# Unconventional photon blockade in two coupled resonators

## The model

**Student:** The claim is that a Kerr shift much smaller than the linewidth can remove the two-photon amplitude from a resonator. Such a shift hardly moves the two-photon level off resonance. Which Hamiltonian is supposed to do this?

**Lecturer:** Take two superconducting resonators with one mode each, $[a_j,a_k^\dagger]=\delta_{jk}$. They have the same frequency $\omega_c$ and the same total energy decay rate $\kappa>0$, and they exchange photons with a hopping amplitude $J>0$. Mode 1 is driven at the frequency $\omega_L$ with a real amplitude $F$. Mode 2 contains a SQUID. In the rotating-wave approximation, and in the frame rotating at $\omega_L$,

$$\frac{H}{\hbar}=\Delta\,(a_1^\dagger a_1+a_2^\dagger a_2)+J(a_1^\dagger a_2+a_2^\dagger a_1)+U a_2^\dagger a_2^\dagger a_2a_2+F(a_1^\dagger+a_1),\tag{1}$$

with $\Delta=\omega_c-\omega_L$. In this convention two photons in mode 2 have the extra energy $2\hbar U$. The losses go into independent Markovian baths at zero temperature. I abbreviate

$$Z=\Delta-\frac{i\kappa}{2},\qquad D=Z^2-J^2 .$$

Since $Z$ is not real, neither $Z$ nor $D=(Z-J)(Z+J)$ can vanish.

**Student:** You leave the sign of $U$ open. Doesn't the SQUID fix it?

**Lecturer:** It does. Model the SQUID as a single junction with a flux-controlled Josephson energy $E_J>0$ and the potential $-E_J\cos\varphi$, where $\varphi=\varphi_0(a_2+a_2^\dagger)$, and expand to fourth order in $\varphi$. The quartic term is $-E_J\varphi^4/24$, and the normally ordered form of $(a_2+a_2^\dagger)^4$ contains $6a_2^\dagger a_2^\dagger a_2a_2$. Hence $\hbar U=-E_J\varphi_0^4/4$, which is negative. Terms proportional to $a_2^\dagger a_2$ are counted in $\omega_c$. We shall solve the problem for both signs of $U$ and then choose the negative one.

**Student:** And what is detected? The field reflected from resonator 1 contains the drive itself.

**Lecturer:** Give resonator 1 a separate detection line, whose input is vacuum and which contributes a part $\kappa_d$ of $\kappa$. Its input-output relation is $b_{\rm out}=b_{\rm in}+\sqrt{\kappa_d}\,a_1$. The operator $b_{\rm in}$ annihilates the state, and by causality it commutes with the resonator operators at earlier times. It therefore drops out of the normally ordered, time-ordered correlations. In the steady state, for a delay $\tau\ge0$, the detected light has

$$g^{(2)}(\tau)=\frac{\langle a_1^\dagger(t)\,a_1^\dagger(t+\tau)\,a_1(t+\tau)\,a_1(t)\rangle}{\langle a_1^\dagger a_1\rangle^2}.\tag{2}$$

We look for the $\Delta$ and $U$ at which $g^{(2)}(0)$ tends to zero as $F\to0$, with all other parameters held fixed.

## First derivation: amplitudes in the photon-number basis

**Lecturer:** Start from the Lindblad master equation, written as

$$\dot\rho=-i(K\rho-\rho K^\dagger)+\kappa\sum_{j}a_j\rho\,a_j^\dagger .\tag{3}$$

Here $K$ is $H/\hbar$ with $\Delta$ replaced by $Z$.

**Student:** If you now drop the last term to get a wave function, I object. That term conserves the trace, and each detected photon is one of its jumps.

**Lecturer:** Then count its order. Let $\rho_{mn}$ be the block of $\rho$ with $m$ photons in total on the left and $n$ on the right. Without drive the steady state is the vacuum. Each power of $F$ raises one of the two indices by at most one, so $\rho_{mn}$ starts at order $F^{m+n}$. The jump term feeds $\rho_{mn}$ from $\rho_{m+1,n+1}$, which is two orders higher. The drive also feeds it from $\rho_{m+1,n}$ and $\rho_{m,n+1}$ with one more factor $F$, again two orders higher. At order $F^{m+n}$ the steady state thus obeys

$$K_m\rho_{mn}-\rho_{mn}K_n^\dagger+F\left(a_1^\dagger\rho_{m-1,n}-\rho_{m,n-1}a_1\right)=0,$$

where $K_m$ is the undriven $K$ in the sector of $m$ photons, and blocks with a negative index are zero. Substitution shows that $\rho_{mn}=|\psi_m\rangle\langle\psi_n|$ solves these equations if

$$|\psi_0\rangle=|00\rangle,\qquad K_m|\psi_m\rangle=-F a_1^\dagger|\psi_{m-1}\rangle .\tag{4}$$

**Student:** That is one solution. Why not a mixed one?

**Lecturer:** $K_m$ is a Hermitian matrix minus $im\kappa/2$ times the identity. Its eigenvalues have the imaginary part $-m\kappa/2$, and those of $K_n^\dagger$ have $+n\kappa/2$. The map $\rho_{mn}\mapsto K_m\rho_{mn}-\rho_{mn}K_n^\dagger$ is therefore invertible unless $m=n=0$, and the trace fixes $\rho_{00}=1$ at leading order. Each block is then determined by the lower ones, so the solution is unique.

Write $c_{n_1n_2}$ for the amplitude of $n_1$ photons in mode 1 and $n_2$ in mode 2. For one photon, (4) reads

$$Zc_{10}+Jc_{01}=-F,\qquad Jc_{10}+Zc_{01}=0,$$

which gives

$$c_{10}=-\frac{FZ}{D},\qquad c_{01}=\frac{FJ}{D}.\tag{5}$$

For two photons, use $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$ and project on $|20\rangle$, $|11\rangle$ and $|02\rangle$:

$$\begin{aligned}2Zc_{20}+\sqrt2Jc_{11}&=-\sqrt2Fc_{10},\\ \sqrt2Jc_{20}+2Zc_{11}+\sqrt2Jc_{02}&=-Fc_{01},\\ \sqrt2Jc_{11}+2(Z+U)c_{02}&=0.\end{aligned}\tag{6}$$

The third line gives $c_{02}=-Jc_{11}/[\sqrt2(Z+U)]$. With $W=2Z(Z+U)-J^2$, the second line becomes

$$Wc_{11}=-(Z+U)\left(Fc_{01}+\sqrt2Jc_{20}\right).$$

Multiply the first line by $W$, eliminate $Wc_{11}$ and insert (5):

$$2\left[ZW-J^2(Z+U)\right]c_{20}=\frac{\sqrt2F^2}{D}\left[ZW+J^2(Z+U)\right].$$

Call the bracket on the left $Q$ and the one on the right $N$. Then

$$c_{20}=\frac{F^2N}{\sqrt2\,DQ},\qquad \begin{aligned}N&=2Z^2(Z+U)+J^2U,\\ Q&=2Z^2(Z+U)-J^2(2Z+U).\end{aligned}\tag{7}$$

**Student:** You divided by $Q$. It could vanish together with $N$.

**Lecturer:** The determinant of the system (6) is $4Q$. It is the product of the eigenvalues of $K_2$, each of which has the imaginary part $-\kappa$, so $Q\ne0$. At leading order the numerator of (2) at zero delay is $2|c_{20}|^2$ and the denominator is $|c_{10}|^4$. Therefore

$$g^{(2)}(0)=\left|\frac{DN}{Z^2Q}\right|^2,\tag{8}$$

and this vanishes if and only if $N=0$:

$$\boxed{\,2Z^2(Z+U)=-J^2U\,}\tag{9}$$

**Student:** Mode 1 is linear. What stops the drive from adding a second photon to it?

**Lecturer:** The drive does add one. Put $c_{20}=0$ in the first line of (6), and you find $Fc_{10}+Jc_{11}=0$. The state $|20\rangle$ is fed by the drive from $|10\rangle$ and by hopping from $|11\rangle$, and the two contributions cancel. The Kerr term acts on $|02\rangle$ and through it adjusts $c_{11}$. For $U=0$ we have $N=2Z^3$ and $Q=2ZD$, so that $g^{(2)}(0)=1$ at any detuning: the cancellation needs the nonlinearity.

**Student:** But (9) is a complex equation, and $U$ has to be real.

**Lecturer:** So it fixes two real parameters, $\Delta$ and $U$. Its parts are

$$\operatorname{Im}N=-\kappa\left(3\Delta^2+2\Delta U-\frac{\kappa^2}{4}\right),$$

$$\operatorname{Re}N=2\Delta^3-\frac32\Delta\kappa^2+U\left(2\Delta^2-\frac{\kappa^2}{2}+J^2\right).$$

The imaginary part cannot vanish at $\Delta=0$. For other detunings it vanishes at $U=(\kappa^2/4-3\Delta^2)/(2\Delta)$. Insert this in the real part and multiply by $2\Delta$:

$$J^2\left(\frac{\kappa^2}{4}-3\Delta^2\right)=2\left(\Delta^2+\frac{\kappa^2}{4}\right)^2.\tag{10}$$

This is a quadratic equation for $\Delta^2$,

$$2\Delta^4+(3J^2+\kappa^2)\Delta^2+\frac{\kappa^2}{8}(\kappa^2-2J^2)=0 .$$

The sum of its roots is negative. A positive root therefore exists if and only if their product is negative, which means $J>\kappa/\sqrt2$. In that range

$$\Delta^2=\frac{J\sqrt{9J^2+8\kappa^2}-3J^2-\kappa^2}{4},\qquad U=\frac{(\Delta^2+\kappa^2/4)^2}{J^2\Delta},\tag{11}$$

where I have used (10) to rewrite $U$. There are two solutions, of opposite sign, and in each of them $U$ has the sign of $\Delta$.

**Student:** I still don't see a small $U$.

**Lecturer:** Expand the square root for $J\gg\kappa$:

$$\Delta^2=\frac{\kappa^2}{12}\left[1-\frac{8\kappa^2}{9J^2}+O\!\left(\frac{\kappa^4}{J^4}\right)\right].$$

To this order $|\Delta|$ is $\kappa/(2\sqrt3)$ times $1-4\kappa^2/(9J^2)$, and $(\Delta^2+\kappa^2/4)^2$ is $\kappa^4/9$ times the same factor. The factor cancels in $U$, which leaves

$$\boxed{\,\Delta\simeq\pm\frac{\kappa}{2\sqrt3},\qquad U\simeq\pm\frac{2\kappa^3}{3\sqrt3\,J^2}\,}\tag{12}$$

The relative correction is of order $\kappa^2/J^2$ for $\Delta$ and of order $\kappa^4/J^4$ for $U$. The ratio $|U|/\kappa$ falls as $\kappa^2/J^2$, so $|U|\ll\kappa$. Our SQUID has $U<0$ and takes the lower signs: the drive frequency must lie above $\omega_c$.

## Second derivation: Langevin equations and pair scattering

**Student:** The smallness of $U$ came out of an elimination, and I cannot see its cause. Can you get the result without the density matrix and without those amplitudes?

**Lecturer:** Work in the Heisenberg picture, with the resonators and their lines as one closed system. The state $|0\rangle$ is the vacuum of all of them in the remote past, and the drive is carried by the number $F$. Since $[a_2,a_2^\dagger a_2^\dagger a_2a_2]=2a_2^\dagger a_2a_2$, the quantum Langevin equations are

$$\begin{aligned}\dot a_1&=-iZa_1-iJa_2-iF-\xi_1,\\ \dot a_2&=-iZa_2-iJa_1-2iU a_2^\dagger a_2a_2-\xi_2.\end{aligned}\tag{13}$$

Each $\xi_j$ is the sum of the input annihilation operators of the ports of resonator $j$, weighted with the square roots of their decay rates. Thus $\xi_j(t)|0\rangle=0$.

The linear homogeneous equations have the normal modes $a_1\pm a_2$, with the complex frequencies $Z\pm J$. Their propagator for $s\ge0$ is

$$G_{11}=G_{22}=e^{-iZs}\cos Js,\qquad G_{12}=G_{21}=-ie^{-iZs}\sin Js .$$

It decays as $e^{-\kappa s/2}$, so the initial values drop out, and (13) becomes the integral equation

$$a_j(t)=\alpha_j+\eta_j(t)-2iU\int_0^\infty ds\,G_{j2}(s)\,(a_2^\dagger a_2a_2)(t-s).\tag{14}$$

The operator $\eta_j$ is linear in the past inputs and annihilates $|0\rangle$. The number $\alpha_j=-iF\int_0^\infty G_{j1}(s)\,ds$ is the linear response to the drive. All the integrals we need follow from

$$i\int_0^\infty e^{-iws}\,ds=\frac1w\qquad(\operatorname{Im}w<0).\tag{15}$$

Writing the sine and cosine as exponentials gives $\alpha_1=-FZ/D$ and $\alpha_2=FJ/D$.

**Student:** Then the Kerr term is about $|\alpha_2|^2\alpha_2$, which is third order in $F$. It cannot cancel a pair amplitude of second order.

**Lecturer:** That estimate replaces $a_2^\dagger$ by a number, but a creation operator acting on the vacuum gives a vector of order one. Count photons instead. The undriven dynamics conserves the total photon number of resonators and lines, and each power of $F$ supplies at most one photon. A product of $k$ annihilation operators acting on $|0\rangle$ therefore starts at order $F^k$. At that order all the photons supplied have been removed again, so the result is a multiple of $|0\rangle$. In particular,

$$a_2(t)a_2(t)|0\rangle=P|0\rangle+O(F^3),$$

with a number $P$ of order $F^2$, which is independent of time in the steady state. Apply (14) to the vacuum:

$$a_j(t)|0\rangle=\alpha_j|0\rangle-2iUP\int_0^\infty ds\,G_{j2}(s)\,a_2^\dagger(t-s)|0\rangle+O(F^3).\tag{16}$$

The Kerr term enters at second order. It takes a pair out of mode 2, sends one photon to be annihilated at time $t$, and leaves the other in the system.

**Student:** To remove that other photon you need a two-time correlation of the nonlinear system, which is the problem we started with.

**Lecturer:** It multiplies $P$, so we need it at $F=0$. Consider $\langle0|a_j(t')a_2^\dagger(t'')|0\rangle$ for $t'>t''$, and differentiate with respect to $t'$ using (13). The Kerr term drops out, because $\langle0|a_2^\dagger=0$ without drive. The noise drops out, because a later input commutes with $a_2^\dagger(t'')$ and annihilates the vacuum. What remains is the linear equation with the initial value $\delta_{j2}$, so the correlation equals $G_{j2}(t'-t'')$.

Now multiply (16) by $\langle0|a_j(t+\tau)$. To order $F^2$ the pair amplitude $A_j(\tau)=\langle0|a_j(t+\tau)a_j(t)|0\rangle$ is

$$A_j(\tau)=\alpha_j^2-2UP\Lambda_j(\tau),\qquad \Lambda_j(\tau)=i\int_0^\infty ds\,G_{j2}(s+\tau)\,G_{j2}(s).\tag{17}$$

The first term is the coherent pair of the linear system. The second is a pair that scatters in the SQUID and then propagates to mode $j$. By the same photon counting, $a_1(t+\tau)a_1(t)|0\rangle=A_1(\tau)|0\rangle$ and $a_1(t)|0\rangle=\alpha_1|0\rangle$ at leading order. Hence (2) becomes $g^{(2)}(\tau)=|A_1(\tau)/\alpha_1^2|^2$.

**Student:** You still have the unknown $P$ on the right.

**Lecturer:** By its definition $P=A_2(0)$, so (17) closes on itself:

$$P=\frac{\alpha_2^2}{1+2U\Lambda_2(0)}.\tag{18}$$

The squares of $G_{22}$ and $G_{12}$ contain the three frequencies $2Z$ and $2(Z\pm J)$. With (15),

$$\Lambda_2(0)=\frac1{8(Z+J)}+\frac1{8(Z-J)}+\frac1{4Z}=\frac{2Z^2-J^2}{4ZD},$$

$$\Lambda_1(0)=\frac1{8(Z+J)}+\frac1{8(Z-J)}-\frac1{4Z}=\frac{J^2}{4ZD}.$$

Each of the three terms of $\Lambda_2(0)$ has a positive imaginary part, so the denominator of (18) cannot vanish for real $U$. Insert (18) in (17) and use $\alpha_2/\alpha_1=-J/Z$:

$$\frac{A_1(0)}{\alpha_1^2}=1-\frac{J^2}{Z^2}\,\frac{2U\Lambda_1(0)}{1+2U\Lambda_2(0)}=1-\frac{UJ^4}{Z^2\left[2ZD+U(2Z^2-J^2)\right]}.\tag{19}$$

Over the common denominator, the numerator factorises:

$$2Z^3D+U(2Z^4-J^2Z^2-J^4)=D\left[2Z^3+U(2Z^2+J^2)\right].$$

Since $D\ne0$, the pair amplitude vanishes when $2Z^2(Z+U)=-J^2U$, which is (9). The square bracket in (19) equals $Q$, so we have also recovered (8) for all values of the parameters.

**Student:** Does this route give the large-$J$ optimum without borrowing (11)?

**Lecturer:** Yes, from a phase condition. If $2Z^2+J^2$ were zero, (9) would require $Z=0$, so we may write it as

$$U=-\frac{2Z^3}{2Z^2+J^2}.\tag{20}$$

Put $Z=|Z|e^{-i\theta}$, with $0<\theta<\pi$ and $|Z|\sin\theta=\kappa/2$. The right side is real when $Z^3(2Z^{*2}+J^2)$ is real, that is, when $2|Z|^2\sin\theta+J^2\sin3\theta=0$. With $\sin3\theta=3\sin\theta-4\sin^3\theta$ this reads

$$\sin^2\theta=\frac34+\frac{|Z|^2}{2J^2}.$$

It follows that $|Z|<\kappa/\sqrt3$, so $J\gg\kappa$ implies $J\gg|Z|$. In that limit $\theta$ tends to $\pi/3$ or $2\pi/3$, and $|Z|$ tends to $\kappa/\sqrt3$. Then $\Delta=|Z|\cos\theta\simeq\pm\kappa/(2\sqrt3)$ and $Z^3\simeq\mp\kappa^3/(3\sqrt3)$. Equation (20) gives $U\simeq-2Z^3/J^2\simeq\pm2\kappa^3/(3\sqrt3J^2)$, which is (12).

The cause of the small $U$ can be read from (19). For $|U|\ll|Z|\ll J$ it becomes

$$\frac{A_1(0)}{\alpha_1^2}\simeq1+\frac{J^2}{Z^2}\,\frac{U}{2Z}.$$

The scattered pair amplitude is the small fraction $U/(2Z)$ of $\alpha_2^2$. But $\alpha_2^2$ exceeds $\alpha_1^2$ in magnitude by the large factor $J^2/|Z|^2$. The detuning puts the scattered pair in antiphase with the coherent pair, and $U$ makes their magnitudes equal.

**Student:** Then I can make $J$ as large as I like and use an arbitrarily weak nonlinearity. What do I lose?

**Lecturer:** You lose width in the delay. In (17), use $\sin J(s+\tau)=\sin Js\cos J\tau+\cos Js\sin J\tau$ and $\int_0^\infty e^{-2iZs}\sin2Js\,ds=-J/(2D)$. This gives

$$\Lambda_1(\tau)=\Lambda_1(0)\,e^{-iZ\tau}\left(\cos J\tau+\frac{iZ}{J}\sin J\tau\right).$$

At the optimum $2UP\Lambda_1(0)=\alpha_1^2$, and therefore

$$g^{(2)}(\tau)=\left|1-e^{-iZ\tau}\left(\cos J\tau+\frac{iZ}{J}\sin J\tau\right)\right|^2.\tag{21}$$

This starts as $|D|^2\tau^4/4$. For $J\gg\kappa$ and $\kappa\tau\ll1$ it approaches $(1-\cos J\tau)^2$, so the dip has a width of order $1/J$. Raising $J$ lowers the required $|U|$ as $1/J^2$ and narrows the dip as $1/J$.

## A model circuit

**Student:** Suppose $J$ is just a few times $\kappa$. How far off is (12)?

**Lecturer:** Take a model circuit with the assumed values $\kappa/2\pi=$ 10 MHz and $J/2\pi=$ 30 MHz, and with negative $U$. Evaluating (8) at three settings gives:

| Setting | $\Delta/2\pi$ (MHz) | $U/2\pi$ (MHz) | $g^{(2)}(0)$ as $F\to0$ |
|---|---|---|---|
| Optimum (11) | −2.75 | −0.4284 | 0 |
| Large-$J$ form (12) | −2.89 | −0.4277 | 0.0053 |
| Optimum with $\Delta$ reversed | 2.75 | −0.4284 | 4.14 |

At the optimum of this model $|U|/\kappa$ is 0.0428, less than a twentieth. The last row shows that the sign matters: with the same SQUID and the opposite detuning, the light is bunched. At the optimum, mode 2 holds $J^2/|Z|^2=$ 27.7 times as many photons as mode 1. By (21), $g^{(2)}(\tau)$ rises to $1/2$ at a delay of 7.28 ns, which is shorter than the photon lifetime $1/\kappa=$ 15.9 ns.

The zero-delay correlation $g^{(2)}(0)$ from (8) is plotted against the detuning for $\kappa/2\pi=$ 10 MHz and $J/2\pi=$ 30 MHz, at the optimal $U/2\pi=$ −0.4284 MHz and at half that value. With the optimal $U$ it falls to zero at $\Delta/2\pi=$ −2.75 MHz and has a bunching peak on the other side of resonance. With half the nonlinearity a dip remains, but no detuning brings it to zero.

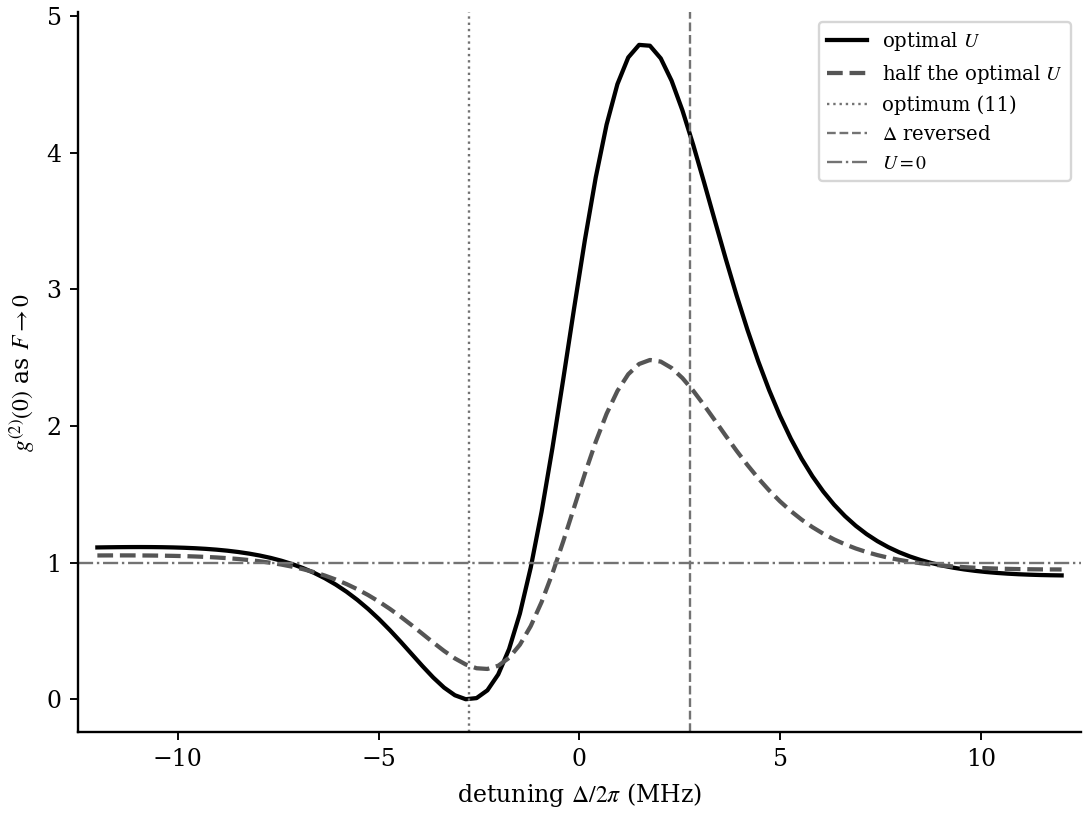

## What each route assumes

**Student:** The two answers agree, but both came from (1). Which premises does the agreement leave untested?

**Lecturer:** The shared ones. These are two single modes with equal frequencies and equal decay rates, the rotating-wave approximation, a SQUID reduced to a Kerr term, and a coherent drive on mode 1 alone. The damping is linear loss into independent Markovian baths at zero temperature, with no further dephasing term. The detection line has a vacuum input. Both routes also take the limit $F\to0$ first. Neither needs a small $U$ or a large $J$ to reach (9). Real solutions require $J>\kappa/\sqrt2$, and $J\gg\kappa$ enters in the step to (12).

**Student:** What is particular to the first route?

**Lecturer:** It traces out the baths and takes the Lindblad equation (3) as its starting point. It assumes that the steady state has an expansion in powers of $F$ about the vacuum. The product form of the leading blocks, the absence of jumps from (4) and the absence of three-photon amplitudes from (6) are all consequences of that expansion. The route yields equal-time moments inside the resonators, and it needs the input-output relation to turn them into a statement about the detected light.

**Student:** And to the second?

**Lecturer:** It keeps the baths as operators. It assumes white-noise inputs in the vacuum state, causal commutation between inputs and resonators, and an expansion of the Heisenberg operators in powers of $F$. Its photon counting rests on the conservation of total photon number by the undriven dynamics. Because the nonlinearity sits in a single mode, the scattering closes in the one scalar equation (18).

It makes no expansion in $U$, since the denominator of (18) sums repeated scatterings in the SQUID. If you replaced that denominator by 1, equation (19) would give the condition $2Z^3D=UJ^4$ in place of (9). For $J\gg|Z|$ this still reduces to $U\simeq-2Z^3/J^2$, because the omitted term $2U\Lambda_2(0)$ has the magnitude $\kappa^2/(3J^2)$ at the optimum, to leading order. A single scattering thus suffices for (12), while (9) needs the whole denominator.

**Student:** So neither route shows that the coincidences vanish at a finite drive.

**Lecturer:** Both show that the term of order $F^4$ in the numerator of (2) vanishes at zero delay. A change of sign of $F$ is undone by $a_j\to-a_j$, so the numerator and the denominator are even in $F$. Under condition (9) the numerator is therefore $O(F^6)$, while the denominator starts with $F^4|Z/D|^4$. At the optimum, $g^{(2)}(0)=O(F^2)$.